\paragraph{Premises and signs.} A film fills $0<z<L$ between two electrodes of area $A$. Everything varies along $z$ alone. The electrode at $z=0$ absorbs a heat flux whose modulated part is $\mathrm{Re}(q\,e^{i\omega t})$, with $q$ real and positive; this fixes the zero of phase. Complex amplitudes multiply $e^{i\omega t}$ throughout. The electrodes have no heat capacity and no thermal resistance, and no heat leaves the front face to the outside. The film has uniform thermal conductivity $\kappa$, heat capacity per volume $c'$ and diffusivity $D=\kappa/c'$. All responses are linear, so the steady part of the heating produces no current at $\omega$.

The film is an insulator with fixed space charge, uniform permittivity $\varepsilon$ and no static field. Its in-plane strain is held fixed, its normal stress is zero at every depth, and inertia is left out. The strain at a given depth then follows the temperature and field at that depth, and a local pyroelectric coefficient $p(z)$ can be defined as the derivative of electric displacement with respect to temperature at constant field under these mechanical conditions. The permittivity $\varepsilon$ refers to the same conditions.

\paragraph{Where the factor $1/L$ comes from.} Let $\sigma$, $E(z)$ and $\theta(z)$ be the amplitudes of displacement, field and temperature. Fixed space charge has no modulated part, so Gauss's law makes $\sigma$ independent of $z$:
\begin{equation}
\sigma=\varepsilon E(z)+p(z)\,\theta(z).
\label{eq:disp}
\end{equation}
Integrate over the film. The short circuit requires $\int_0^L E\,dz=0$, and $\varepsilon$ is uniform, so the field term drops out:
\begin{equation}
\sigma=\frac1L\int_0^L p(z)\,\theta(z)\,dz .
\label{eq:avg}
\end{equation}
The local field need not vanish; its integral does. By Gauss's law $\sigma$ is also the free charge per area on the heated electrode. Counting current as positive when it flows through the external lead into that electrode gives
\begin{equation}
I=i\omega A\sigma=\frac{i\omega A}{L}\int_0^L p(z)\,\theta(z)\,dz .
\label{eq:current}
\end{equation}

\paragraph{Which square root of $i$.} Heat conduction gives $\kappa\,\theta''=i\omega c'\theta$, with solutions $e^{\pm kz}$ and $k^2=i\omega/D$. The root with positive real part is
\begin{equation}
k=\frac{1+i}{\mu},\qquad \mu=\sqrt{\frac{2D}{\omega}},
\label{eq:k}
\end{equation}
because $(1+i)^2=2i$. In a half-space the growing solution is excluded, and the condition $-\kappa\theta'(0)=q$ fixes the amplitude:
\begin{equation}
\theta(z)=\frac{q}{\kappa k}\,e^{-kz}.
\label{eq:half}
\end{equation}

\paragraph{What the substrate does to this wave.} Let the film rest, in perfect thermal contact, on a half-space with conductivity $\kappa_s$ and heat capacity per volume $c'_s$. The film then carries a reflected wave as well:
\begin{equation}
\theta(z)=\frac{q}{\kappa k}\,
\frac{e^{-kz}+r\,e^{-k(2L-z)}}{1-r\,e^{-2kL}},\qquad
r=\frac{\sqrt{\kappa c'}-\sqrt{\kappa_s c'_s}}{\sqrt{\kappa c'}+\sqrt{\kappa_s c'_s}} .
\label{eq:film}
\end{equation}
The flux at $z=0$ is $q$, as required. At $z=L$ the ratio of flux to temperature is $\kappa k(1-r)/(1+r)$. In the substrate the same ratio is $\kappa_s k_s$ with $k_s=\sqrt{i\omega c'_s/\kappa_s}$. Equating the two gives the stated $r$, and $|r|<1$ since all four constants are positive.

Subtracting \eqref{eq:half} from \eqref{eq:film} leaves
\begin{equation}
\Delta\theta(z)=\frac{q}{\kappa k}\,
\frac{r\,e^{-2kL}\left(e^{kz}+e^{-kz}\right)}{1-r\,e^{-2kL}} .
\label{eq:diff}
\end{equation}
This term will be bounded once the prefactor of the current is known.

\paragraph{Why $k$ stands in front of the integral.} Put \eqref{eq:half} into \eqref{eq:current}. The prefactor contains $i\omega/(\kappa k)$. Since $i\omega=Dk^2$ and $D/\kappa=1/c'$,
\begin{equation}
\frac{i\omega}{\kappa k}=\frac{Dk}{\kappa}=\frac{k}{c'} .
\label{eq:pref}
\end{equation}
The thermal-wave integral equation follows:
\begin{equation}
I(\omega)=\frac{Aq}{Lc'}\;k\int_0^L p(z)\,e^{-kz}\,dz .
\label{eq:limm}
\end{equation}
The conductivity enters through $k$ alone. For uniform $p$ and $L/\mu\to\infty$ the factor $k$ cancels the $1/k$ of the integral, and $I=Aqp/(Lc')$ is real and independent of frequency.

\paragraph{What $\mu\ll L$ buys.} Let $|p|\le P$. The extra temperature \eqref{eq:diff} adds to $k\int p\,e^{-kz}dz$ a term $\Delta J$. Use $|k|=\sqrt2/\mu$, $|e^{kz}+e^{-kz}|\le 2\cosh(z/\mu)$ and $|1-re^{-2kL}|\ge 1-e^{-2L/\mu}$:
\begin{equation}
|\Delta J|\le\frac{\sqrt2\,|r|P\,e^{-2L/\mu}}{\mu\,(1-e^{-2L/\mu})}\int_0^L 2\cosh\frac z\mu\,dz
=\sqrt2\,|r|\,P\,e^{-L/\mu}.
\label{eq:bound}
\end{equation}
The last step uses $2\sinh(L/\mu)\,e^{-2L/\mu}=e^{-L/\mu}(1-e^{-2L/\mu})$. The substrate's influence on the current therefore dies out exponentially in $L/\mu$.

\paragraph{The difference of the two parts.} With $x=z/\mu$,
\begin{equation}
k\,e^{-kz}=\frac{e^{-x}}{\mu}\left[(\cos x+\sin x)+i(\cos x-\sin x)\right].
\label{eq:parts}
\end{equation}
Subtracting the imaginary part from the real part removes the cosines. Define the estimate
\begin{equation}
\hat p(\mu)=\frac{Lc'}{Aq}\,(\mathrm{Re}\,I-\mathrm{Im}\,I).
\label{eq:est}
\end{equation}
From \eqref{eq:limm},
\begin{equation}
\hat p(\mu)=\int_0^L p(z)\,w_\mu(z)\,dz,\qquad
w_\mu(z)=\frac2\mu\,e^{-z/\mu}\sin\frac z\mu .
\label{eq:kernel}
\end{equation}

Continue $p$ beyond $L$ with $|p|\le P$ and move the upper limit to infinity. This changes $\hat p$ by at most $2Pe^{-L/\mu}$, because $|w_\mu|\le(2/\mu)e^{-z/\mu}$. The substrate term changes it by at most $\sqrt2\,|\Delta J|$. Together,
\begin{equation}
\left|\hat p(\mu)-\int_0^\infty p\,w_\mu\,dz\right|\le 2(1+|r|)\,P\,e^{-L/\mu},
\label{eq:total}
\end{equation}
where $\hat p$ is now formed by \eqref{eq:est} from the current of the film on its substrate. The next notes use the integral to infinity.

\paragraph{Moments of a kernel that changes sign.} From $\int_0^\infty x^n e^{-(1-i)x}dx=n!/(1-i)^{n+1}$ and $1/(1-i)=2^{-1/2}e^{i\pi/4}$,
\begin{equation}
\int_0^\infty z^n w_\mu\,dz=m_n\mu^n,\qquad
m_n=2\,n!\,2^{-(n+1)/2}\sin\frac{(n+1)\pi}{4}.
\label{eq:moments}
\end{equation}
Hence $m_0=m_1=m_2=1$ and $m_3=0$. The kernel is normalised and its mean depth is $\mu$.

Its variance is $(m_2-m_1^2)\mu^2=0$. A non-negative kernel spread over a range of depths could not do this; $w_\mu$ can, because it is negative for $\pi\mu<z<2\pi\mu$. The main lobe, $0<z<\pi\mu$, carries weight $1+e^{-\pi}$, and everything deeper carries $-e^{-\pi}$. So $\hat p$ is a weighted mean with signed weights, and the variance cannot serve as its width.

\paragraph{A width that does exist.} Take the full width of the main lobe at half its maximum. The derivative of $e^{-x}\sin x$ is $e^{-x}(\cos x-\sin x)$, so the lobe peaks at $z=\pi\mu/4$, above the mean depth. The half-maximum points lie at 0.198$\,\mu$ and 1.80$\,\mu$, which gives a width of 1.60$\,\mu$. Width and mean depth are both proportional to $\mu$, so their ratio is the same at every frequency.

\paragraph{Why ``scale transformation''.} Choose any fixed length $\ell$ and write $z=\ell e^{s}$, $\mu=\ell e^{m}$. Then $dz=z\,ds$ and
\begin{equation}
\hat p(\ell e^{m})=\int_{-\infty}^{\infty}p(\ell e^{s})\,g(s-m)\,ds,\qquad
g(u)=2e^{u}\exp(-e^{u})\sin(e^{u}).
\label{eq:log}
\end{equation}
On a logarithmic depth axis the blur has one fixed shape, and a change of frequency slides it along. Since $\mu\propto\omega^{-1/2}$, a fourfold rise in frequency halves the depth addressed.

\paragraph{Reading $\hat p(\mu)$ as $p(\mu)$.} Inversion consists of assigning the value \eqref{eq:est}, measured at $\omega=2D/\mu^2$, to the depth $z=\mu$. The moments justify this. Since $m_0=m_1=m_2=1$, every quadratic $p$ on the half-space gives $\hat p(\mu)=p(\mu)$. For other profiles, suppose $|p'''|\le M$ on $z\ge0$ and expand $p$ about $z=\mu$ to second order. The quadratic is reproduced, and Taylor's remainder is at most $M|z-\mu|^3/6$. With $|\sin x|\le1$,
\begin{equation}
|\hat p(\mu)-p(\mu)|\le\frac{M\mu^3}{3}\int_0^\infty|x-1|^3e^{-x}dx
=\left(\frac4e-\frac23\right)M\mu^3 .
\label{eq:taylor}
\end{equation}
The integral equals $12/e-2$: the range $x>1$ gives $6/e$ and the range $x<1$ gives $6/e-2$. For given $M$ the bound tightens as $\mu^3$ towards the heated face.

\paragraph{What the subtraction throws away.} Put $p=bz^3$ with constant $b$. Then $k\int_0^\infty p\,e^{-kz}dz=6b/k^3=-\tfrac32(1+i)b\mu^3$. Real and imaginary parts are equal, so $\hat p=0$ at every $\mu$ although the current is not zero. The estimate is a linear reading of the data and does not contain all the information in the complex current.

\paragraph{Minus, not plus.} By \eqref{eq:parts} the sum $\mathrm{Re}\,I+\mathrm{Im}\,I$ has the kernel $(2/\mu)e^{-x}\cos x$. It is normalised too, but its first moment is $0$: for a linear profile it returns $p(0)$ at every frequency. Writing time dependence as $e^{-i\omega t}$ replaces $I$ by its complex conjugate and exchanges the roles of sum and difference. The sign in \eqref{eq:est} belongs to $e^{i\omega t}$.

\paragraph{Errors in the current.} An error $\delta I$ shifts the estimate by at most $\sqrt2\,(Lc'/Aq)\,|\delta I|$, since $|\mathrm{Re}\,u-\mathrm{Im}\,u|\le\sqrt2\,|u|$ for any complex $u$. This factor does not depend on $\mu$.

\paragraph{Illustration: a PZT film on platinised silicon.} Take a lead zirconate titanate film of thickness 1000~nm, modulated at 4, 10 and 25~MHz. The film is a model with assumed values $\kappa=$~1.2~W\,m$^{-1}$\,K$^{-1}$ and $c'=$~3~J\,cm$^{-3}$\,K$^{-1}$. Also assumed are the absorbed flux amplitude $q=$~1~W\,mm$^{-2}$ and the electrode area $A=$~0.01~mm$^2$. The platinum is one of the ideal electrodes of the premises. For silicon, $\kappa_s=$~130~W\,m$^{-1}$\,K$^{-1}$ (compiled value, Ioffe Institute), with an assumed $c'_s=$~1.6~J\,cm$^{-3}$\,K$^{-1}$.

Let the pyroelectric coefficient be suppressed at the heated electrode,
\begin{equation}
p(z)=p_0\left(1-e^{-z/d}\right),
\label{eq:profile}
\end{equation}
with assumed $p_0=$~20~nC\,cm$^{-2}$\,K$^{-1}$ and $d=$~100~nm. With the upper limit at infinity, the integral in \eqref{eq:limm} gives
\begin{equation}
I=\frac{Aqp_0}{Lc'}\left(1-\frac{k}{k+1/d}\right)
=\frac{Aqp_0}{Lc'}\,\frac{a\,(a+1-i)}{a^2+2a+2},\qquad a=\frac\mu d .
\label{eq:example}
\end{equation}
The estimate is then
\begin{equation}
\hat p(\mu)=p_0\,\frac{a^2+2a}{a^2+2a+2}
=p_0\left(1-\frac{1}{1+a+a^2/2}\right).
\label{eq:exest}
\end{equation}
The true value has $e^{a}$ in place of $1+a+a^2/2$, its Taylor polynomial of second order. As $e^a$ is larger for $a>0$, the estimate lies below $p(\mu)$ at every depth.

The estimate $\hat p(\mu)$ of \eqref{eq:exest} is compared with the true profile $p(\mu)$ in the figure, for fixed $p_0=$~20~nC\,cm$^{-2}$\,K$^{-1}$ and $d=$~100~nm. The two curves nearly coincide close to the heated face, and the gap between them widens with depth over the range shown.

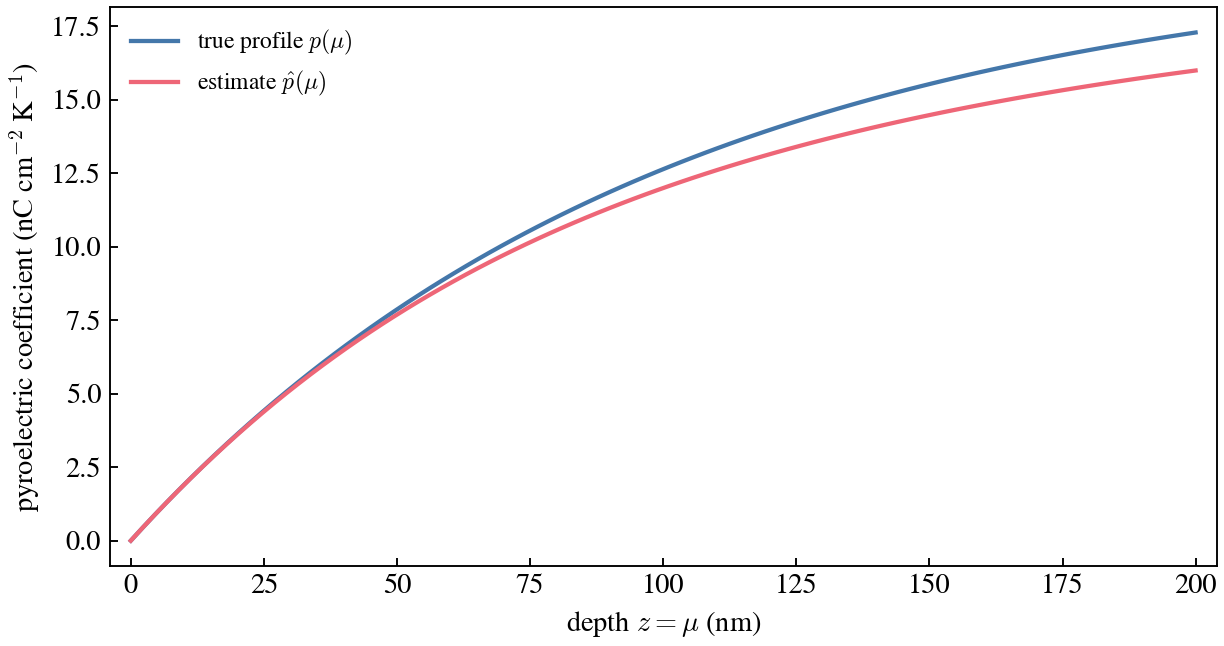

In the table, currents are in nA and pyroelectric coefficients in nC\,cm$^{-2}$\,K$^{-1}$.

\begin{center}
\begin{tabular}{cccccc}
$f$ (MHz) & $\mu$ (nm) & $\mathrm{Re}\,I$ & $\mathrm{Im}\,I$ & $\hat p(\mu)$ & $p(\mu)$\\
\hline
4 & 178 & 378 & −136 & 15.4 & 16.6\\
10 & 113 & 290 & −136 & 12.8 & 13.5\\
25 & 71.4 & 207 & −121 & 9.84 & 10.2
\end{tabular}
\end{center}

The lowest frequency has the longest thermal wave and is the one to check against the substrate. There $L/\mu=$~5.60 and $r=$~−0.767, and \eqref{eq:total} limits the combined effect of finite thickness and substrate to 0.260~nC\,cm$^{-2}$\,K$^{-1}$. Integrating the profile over the film with the full temperature \eqref{eq:film} gives $\hat p=$~15.41~nC\,cm$^{-2}$\,K$^{-1}$, against 15.43 from \eqref{eq:exest}. The two differ by less than one per cent, so in this model the gap between $\hat p(\mu)$ and $p(\mu)$ at that frequency comes mainly from the kernel's blur.